# Flux balance for substrate fluorescence at grazing angle

**Student:** Near the critical angle the field at a wafer surface is enhanced. The substrate fluorescence should therefore follow the surface intensity and peak there. Yet you claim that it follows $(1-R)\sin\theta$, with no intensity in it at all.

**Lecturer:** Fluorescence from a thick substrate is a sum over depth. It depends on the surface intensity and on how deep that intensity reaches. I claim two statements:

$$F = g\,\Phi_0\,(1-R)\sin\theta, \qquad J D = \frac{(1-R)\sin\theta}{\mu}.$$

$F$ is the number of line photons created per unit surface area and time. $\Phi_0$ is the incident photon flux density, counted per area perpendicular to the beam. $\theta$ is the glancing angle, measured from the surface, and $R$ is the reflectivity. $J$ is the relative intensity just below the surface, $D$ the depth over which it falls by a factor $e$, and $\mu$ the bulk absorption coefficient at the incident energy.

**Student:** Then state the premises before you use them.

**Lecturer:** There are five.

1. The incident beam is a monochromatic plane wave in vacuum, with $0<\theta<\pi/2$.
2. The substrate is a homogeneous, isotropic, nonmagnetic half-space with a flat surface.
3. Its refractive index is $n = 1-\delta+i\beta$, with $0<\delta<1$ and $\beta>0$. The time factor is $e^{-i\omega t}$, and $\beta$ describes absorption of photons.
4. Each absorbed incident photon yields on average $g$ photons of the chosen line. The number $g$ depends neither on depth nor on angle nor on polarisation. Photons excited by other fluorescence lines are not counted.
5. The line is emitted isotropically, and its loss on the way out is neglected. A detector with a fixed view of the surface then counts a fixed fraction of $F$ per unit area.

## The field below the surface

**Student:** Start with the field, then. I would draw a refracted ray.

**Lecturer:** A ray has no clear meaning under total reflection, so we solve for the wave. Let $z$ point into the substrate, with the surface at $z=0$. Write $k=\omega/c$, $s=\sin\theta$ and $\varepsilon=n^2$. Take first the electric field along $y$, perpendicular to the plane of incidence:

$$E_y = E_0 e^{ikx\cos\theta}\left(e^{iksz}+r\,e^{-iksz}\right)\quad (z<0),$$

$$E_y = E_0\,\tau\, e^{ikx\cos\theta}e^{ikqz}\quad (z>0).$$

Both sides share the factor in $x$, because the boundary conditions must hold at every $x$. Inserting the lower field into $\nabla^2E_y+k^2\varepsilon E_y=0$ gives

$$q^2=\varepsilon-\cos^2\theta .$$

Write $q=a+ib$. The wave must decay with depth, so $b>0$. The imaginary part of the equation for $q^2$ is

$$2ab=\operatorname{Im}\varepsilon = 2(1-\delta)\beta. \tag{1}$$

The right side is positive, so $a>0$ too.

**Student:** And the amplitudes?

**Lecturer:** $E_y$ is continuous. So is the tangential magnetic field, which is proportional to $\partial_zE_y$ in nonmagnetic media. Hence

$$1+r=\tau,\qquad s(1-r)=q\tau,$$

with the solution

$$r=\frac{s-q}{s+q},\qquad \tau=\frac{2s}{s+q}. \tag{2}$$

The reflectivity is $R=|r|^2$. The field intensity varies as $|e^{ikqz}|^2=e^{-2kbz}$, so

$$D=\frac{1}{2kb}. \tag{3}$$

## Balance at the surface

**Student:** I would now say that a share $1-R$ enters, so the intensity inside is $1-R$. That can't exceed one, which contradicts the enhancement.

**Lecturer:** The share $1-R$ refers to the flux through the surface. The intensity is set by $|\tau|^2$. The two are related by (2):

$$1-R=\frac{|s+q|^2-|s-q|^2}{|s+q|^2}=\frac{4sa}{|s+q|^2}.$$

Here I used $|s\pm q|^2=(s\pm a)^2+b^2$. Since $|\tau|^2=4s^2/|s+q|^2$, it follows that

$$(1-R)\,s=a\,|\tau|^2. \tag{4}$$

The left side is the flux entering per unit surface area, divided by the incident flux density. The right side contains the field intensity multiplied by $a$. A small $a$ lets a large field go with a small inward flux.

**Student:** Where does the $\sin\theta$ on the left come from physically?

**Lecturer:** From the footprint. A beam of cross-section $A$ covers a surface area $A/\sin\theta$. Each unit of surface area thus receives $\Phi_0\sin\theta$ photons per unit time, of which a share $R$ is reflected.

## From the field to absorbed photons

**Student:** You still need absorption. Can I multiply the intensity by $\mu$?

**Lecturer:** Yes, once the intensity is defined suitably. A wave travelling straight down in the bulk varies as $e^{iknz}$, and its intensity as $e^{-2k\beta z}$. Therefore

$$\mu=2k\beta. \tag{5}$$

By Poynting's theorem the power absorbed per volume, averaged over a period, is $\tfrac12\omega\varepsilon_0\operatorname{Im}(\varepsilon)|E|^2$. The incident power density is $I_0=\tfrac12c\varepsilon_0|E_0|^2$. Their ratio at depth $z$ is

$$k\operatorname{Im}(\varepsilon)\,|\tau|^2e^{-z/D}
=2k(1-\delta)\beta\,|\tau|^2e^{-z/D}
=\mu\,(1-\delta)|\tau|^2e^{-z/D}.$$

So I define

$$J=(1-\delta)\,|\tau|^2. \tag{6}$$

This is the intensity, relative to $I_0$, that a uniform plane wave of the same field strength would carry in a medium with real index $1-\delta$. All photons here have the same energy, so power ratios are photon ratios. The number of photons absorbed per volume and time is $\Phi_0\,\mu J e^{-z/D}$.

**Student:** Why carry the factor $1-\delta$? I could call $|\tau|^2$ the intensity and be done.

**Lecturer:** Then the second statement would need that factor on its left side. With $J$ from (6) it needs no correction. Combine (1), (3) and (5):

$$a=\frac{(1-\delta)\beta}{b}=(1-\delta)\,\beta\,2kD=(1-\delta)\,\mu D .$$

Insert this into (4):

$$(1-R)\sin\theta=(1-\delta)\,\mu D\,|\tau|^2=\mu J D. \tag{7}$$

Division by $\mu$ gives the second statement. For the first, multiply the absorption density by $g$ and integrate:

$$F=g\Phi_0\,\mu J\int_0^\infty e^{-z/D}\,dz=g\Phi_0\,\mu JD=g\Phi_0(1-R)\sin\theta. \tag{8}$$

Since $g$ and $\Phi_0$ are fixed, $F$ is proportional to $(1-R)\sin\theta$.

## Objections

**Student:** I would have taken $D=\sin\theta/\mu$, from a straight ray that travels a path $1/\mu$.

**Lecturer:** Try it. The absorbed number per surface area would be $\Phi_0\mu J\sin\theta/\mu=\Phi_0J\sin\theta$. The surface receives $\Phi_0\sin\theta$. Whenever $J>1$ you would absorb more photons than arrive. The depth in (3) prevents that, because (7) gives $\mu JD=(1-R)\sin\theta\le\sin\theta$.

**Student:** Then consider no absorption and an angle below the critical one. There $R=1$, so your right side is zero. But the evanescent field has a finite $J$ and a finite $D$.

**Lecturer:** Take the limit $\beta\to0$. If $\sin^2\theta<1-(1-\delta)^2$, then $q^2$ tends to a negative number, and $b$ tends to a positive one. By (1), $a$ vanishes in proportion to $\beta$. By (4), so does $1-R$. Since $\mu$ is also proportional to $\beta$, the quotient $(1-R)\sin\theta/\mu$ stays finite and equals $JD$. The fluorescence contains the product $\mu JD$ and goes to zero. The angle at which $q$ vanishes for $\beta=0$ is the critical angle,

$$\sin\theta_c=\sqrt{2\delta-\delta^2}.$$

**Student:** All this is for one polarisation. What if the magnetic field is along $y$?

**Lecturer:** Then $H_y$ and $\varepsilon^{-1}\partial_zH_y$ are continuous. With $\tau_H$ the ratio of transmitted to incident magnetic amplitude, $1+r_p=\tau_H$ and $s(1-r_p)=q\tau_H/\varepsilon$. These give

$$r_p=\frac{\varepsilon s-q}{\varepsilon s+q},\qquad \tau_H=\frac{2\varepsilon s}{\varepsilon s+q}.$$

Ampère's law gives the electric components from $H_y$. Just below the surface the total electric intensity, relative to the incident one, is

$$\frac{|E|^2}{|E_0|^2}=\frac{|\tau_H|^2\left(|q|^2+\cos^2\theta\right)}{|\varepsilon|^2}
=\frac{4s^2\left(|q|^2+\cos^2\theta\right)}{|\varepsilon s+q|^2}.$$

The same subtraction as before yields

$$(1-|r_p|^2)\,s=\frac{4s^2\operatorname{Re}(\varepsilon^*q)}{|\varepsilon s+q|^2}.$$

With $\varepsilon=q^2+\cos^2\theta$,

$$\operatorname{Re}(\varepsilon^*q)=(a^2-b^2+\cos^2\theta)a+2ab^2=a\left(|q|^2+\cos^2\theta\right).$$

So $(1-|r_p|^2)s=a|E|^2/|E_0|^2$, which is (4) with the total field intensity in place of $|\tau|^2$. The steps after (4) carry over. For an unpolarised beam, average $R$ over the two polarisations.

**Student:** My detector might see the whole footprint. Does the law survive?

**Lecturer:** The law per unit area does. The count changes its form, because the footprint is $A/\sin\theta$. The total is $FA/\sin\theta=g\Phi_0A(1-R)$, and the sine cancels. The proportionality to $(1-R)\sin\theta$ belongs to a fixed area of view inside the footprint.

**Student:** And what does the law say far from the critical angle? I want something I can recognise.

**Lecturer:** For large angles use $s^2-q^2=1-\varepsilon$, which turns (2) into $r=(1-\varepsilon)/(s+q)^2$. Since $a>0$, $|s+q|>s$, and therefore

$$R<\frac{|1-\varepsilon|^2}{\sin^4\theta}.$$

When $\sin^2\theta\gg|1-\varepsilon|$, $R$ is small and $F\approx g\Phi_0\sin\theta$. Nearly every photon that arrives is absorbed.

For $\theta\to0$, $q$ tends to $q_0=\sqrt{\varepsilon-1}$, with positive imaginary part. Then

$$1-R\to\frac{4\,\operatorname{Re}q_0}{|q_0|^2}\,\sin\theta,\qquad
F\to g\Phi_0\,\frac{4\,\operatorname{Re}q_0}{|q_0|^2}\,\sin^2\theta .$$

The signal starts quadratically: one sine comes from the footprint and one from $1-R$.

**Student:** A contaminant on the surface has no depth to sum over. Does it follow the same law?

**Lecturer:** No. Take isolated atoms at $z=0$ with areal density $N$, absorption cross-section $\sigma$ and line yield $g_c$, too few to alter the field. For the first polarisation they emit $F_c=g_cN\sigma\Phi_0|\tau|^2$. Divide by (8), using (7):

$$\frac{F_c}{F}=\frac{g_cN\sigma}{g(1-\delta)\mu}\,\frac1D .$$

The contaminant follows the surface intensity, and its ratio to the substrate line varies as $1/D$.

**Student:** You have neglected the absorption of the emitted X-rays. With what right?

**Lecturer:** Let the detector look along the surface normal, and let $\mu_f$ be the absorption coefficient of the emitted line in the substrate. A photon from depth $z$ survives with probability $e^{-\mu_fz}$. The integral in (8) becomes

$$\int_0^\infty e^{-z/D}e^{-\mu_fz}\,dz=\frac{D}{1+\mu_fD}.$$

The signal is lowered by the factor $1/(1+\mu_fD)$. Premise 5 therefore requires $\mu_fD\ll1$.

## Ga K-alpha from a model GaAs substrate

**Student:** Put numbers in. I still want to see the intensity go down while the fluorescence goes up.

**Lecturer:** Take a beam of 17.4 keV photons with the electric field parallel to the surface and $\Phi_0$ = 10¹⁰ cm⁻² s⁻¹. The substrate is a model of GaAs with assumed values $\delta$ = 3 × 10⁻⁶ and $\beta$ = 2 × 10⁻⁷. I also assume $g$ = 0.2 Ga K-alpha photons per absorbed photon and $\mu_f$ = 200 cm⁻¹ for that line. The results belong to this model.

Equation (5) gives $\mu$ = 353 cm⁻¹, and the critical angle is 2.45 mrad. For three angles, equations (2), (3), (6) and (8) give:

| $\theta$ (mrad) | $R$ | $J$ | $D$ (nm) | $(1-R)\sin\theta$ | $F$ (cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 1.5 | 0.902 | 1.42 | 2.92 | 1.47 × 10⁻⁴ | 2.93 × 10⁵ |
| 2.5 | 0.382 | 2.57 | 17.0 | 0.00154 | 3.09 × 10⁶ |
| 4 | 0.0137 | 1.25 | 89.7 | 0.00395 | 7.89 × 10⁶ |

**Student:** From the second row to the third, $J$ falls by a factor of 2.06. My picture would have the fluorescence fall with it.

**Lecturer:** Over the same step $D$ grows by a factor of 5.27. The product, and with it $F$, rises by a factor of 2.55. Your straight-ray depth fails in the second row as well: it would absorb 2.57 photons for each one that strikes the surface.

Does the fluorescence turn down anywhere when the surface intensity does? The plot shows $J$, $\mu D/\sin\theta_c$ and $F/(g\Phi_0\sin\theta_c)$ against the glancing angle, for the electric field parallel to the surface, with the photon energy fixed at 17.4 keV, $\delta$ at 3 × 10⁻⁶ and $\beta$ at 2 × 10⁻⁷. It does not: $J$ peaks just below the critical angle and then falls, while $D$ grows fast enough that their product, the fluorescence curve, keeps rising.

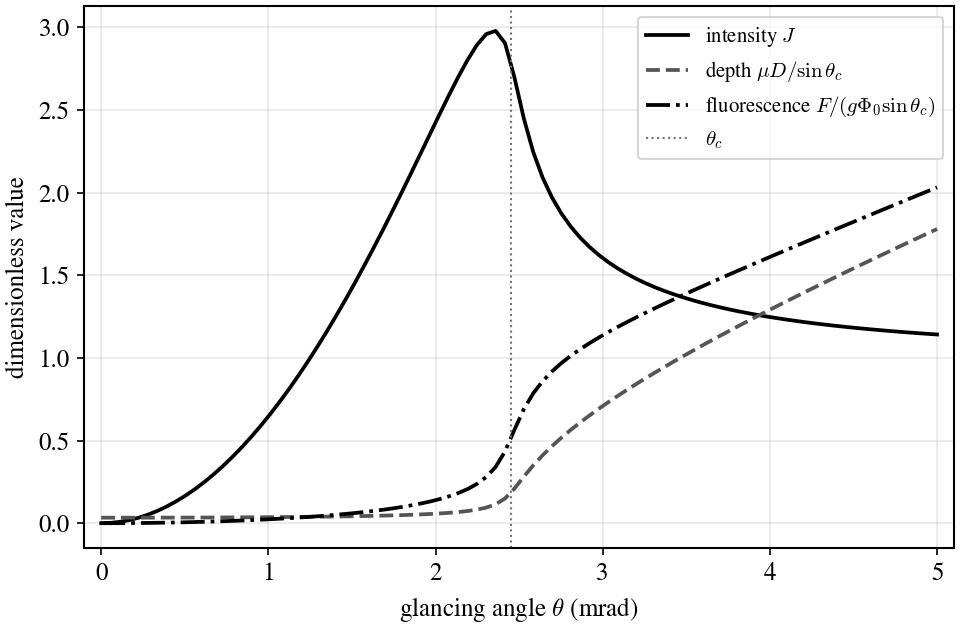

**Student:** And the loss on the way out?

**Lecturer:** It is largest in the third row, where $D$ is largest. For a detector along the normal it removes 0.18 % of the signal there. At 2.5 mrad the model substrate thus creates 3.09 × 10⁶ Ga K-alpha photons per square centimetre and second, as the flux balance $g\Phi_0(1-R)\sin\theta$ requires.